Dear colleague,

Two energies computed at one fixed geminal amplitude determine the optimal amplitude. Take these second-order geminal corrections for N₂ valence pairs, made for this exercise and rounded to 0.1 meV; E is the projected value, L the Lagrangian one.

Channel | E (meV) | L (meV)
σσ singlet | −84.9 | −91.2
σπ singlet | −115.9 | −101.3
σπ triplet | −31.4 | −25.3

Your task is to infer each channel's matrix elements V and B, optimal amplitude c₀ and optimal energy E₀, with errors, within the following model.

Let φ be a normalized singlet or triplet spatial function of real, canonical, closed-shell Hartree–Fock orbitals i, j. Its geminal is cQfφ, where f(r₁₂) has unit slope at the origin and Q projects onto unoccupied orbital pairs outside the conventional doubles space. In atomic units, with Fock operators F and orbital energies ε,

V = ⟨φ|f Q r₁₂⁻¹|φ⟩,
B = ⟨φ|f Q (F₁ + F₂ − εᵢ − εⱼ) Q f|φ⟩.

Assume B > 0 and no coupling to other geminals or conventional doubles. The cusp conditions fix cₛ = 1/2 for singlets (spin weight w = 1) and cₜ = 1/4 for triplets (w = 3).

The projected energy is E = wcV. The geminal residual Ω = V + Bc vanishes at c₀ = −V/B, where E₀ = −wV²/B. Fixing c leaves this equation unsolved, so the coupled-cluster Lagrangian retains its multiplier term. At second order, L = E + λΩ, whence

L − E₀ = B(c − c₀)(λ − wc₀).

Choosing λ = wc gives

L = w(2cV + Bc²),
L − E₀ = wB(c − c₀)², whereas E − E₀ = wV(c − c₀).

Thus L errs quadratically and from above, E linearly and with either sign.

For i ≠ j, introduce direct and exchange amplitudes a = (cₛ + cₜ)/2 = 3/8 and b = (cₛ − cₜ)/2 = 1/8, with residuals Ω± = (Ωₛ ± Ωₜ)/2. Then

cₛΩₛ + 3cₜΩₜ = 2[(2a − b)Ω₊ + (2b − a)Ω₋].

The prefactor 2 counts ij and ji, so the multipliers are the contravariant fixed amplitudes, 5/8 and −1/8.

Now invert. With r = c₀/c,

V = E/(wc), B = (L − 2E)/(wc²),
r = E/(2E − L), E₀ = rE.

All three rows satisfy L > 2E, as B > 0 requires. Differentiation carries the data errors through:

dc₀ = c[(1 − 2r)dE + r dL]/(2E − L),
dE₀ = 2r(1 − r)dE + r²dL.

At r = 1, an error in E leaves E₀ unchanged to first order. Rounding limits |dE| and |dL| to δ = 0.0500 meV. Adding absolute contributions bounds the errors of V and B by δ/(wc) and 3δ/(wc²), and gives first-order bounds for c₀ and E₀:

Channel | V (meV) | B (meV) | c₀ | E₀ (meV)
σσ singlet | -169.80 ± 0.10 | 314.4 ± 0.6 | 0.5401 ± 0.0007 | -91.70 ± 0.07
σπ singlet | -231.80 ± 0.10 | 522.0 ± 0.6 | 0.4441 ± 0.0003 | -102.93 ± 0.05
σπ triplet | -41.87 ± 0.07 | 200.0 ± 0.8 | 0.2093 ± 0.0005 | -26.29 ± 0.05

In table order, E misses E₀ by 6.8, -13.0 and -5.1 meV, while L misses it by 0.50, 1.63 and 0.99 meV. The latter gaps obey

d(L − E₀) = (1 − r)[(1 + r)dL − 2r dE],

so their first-order bounds |1 − r|(1 + 3r)δ are 0.02, 0.02 and 0.03 meV. Your data therefore resolve the cost of fixing the amplitudes, and in each channel the multiplier term reduces its magnitude more than fourfold.

How does this cost grow as the amplitude moves away from its optimum? Plotted against c/c₀ at fixed V and B, the errors in units of |E₀| are the same for every channel: the straight line 1 − c/c₀ for E and the parabola (1 − c/c₀)² for L. The vertical lines mark the cusp amplitudes, at c/c₀ = 0.93, 1.13 and 1.19 in table order; E lies above E₀ at the first and below it at the other two, while L stays much closer and above it at all three.

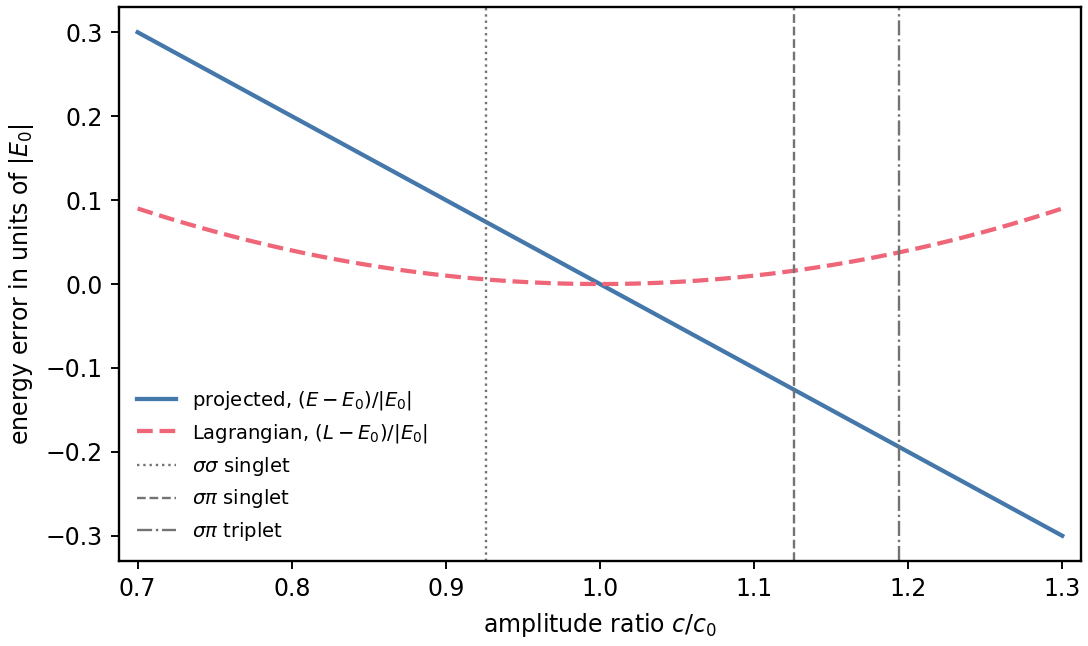

With best wishes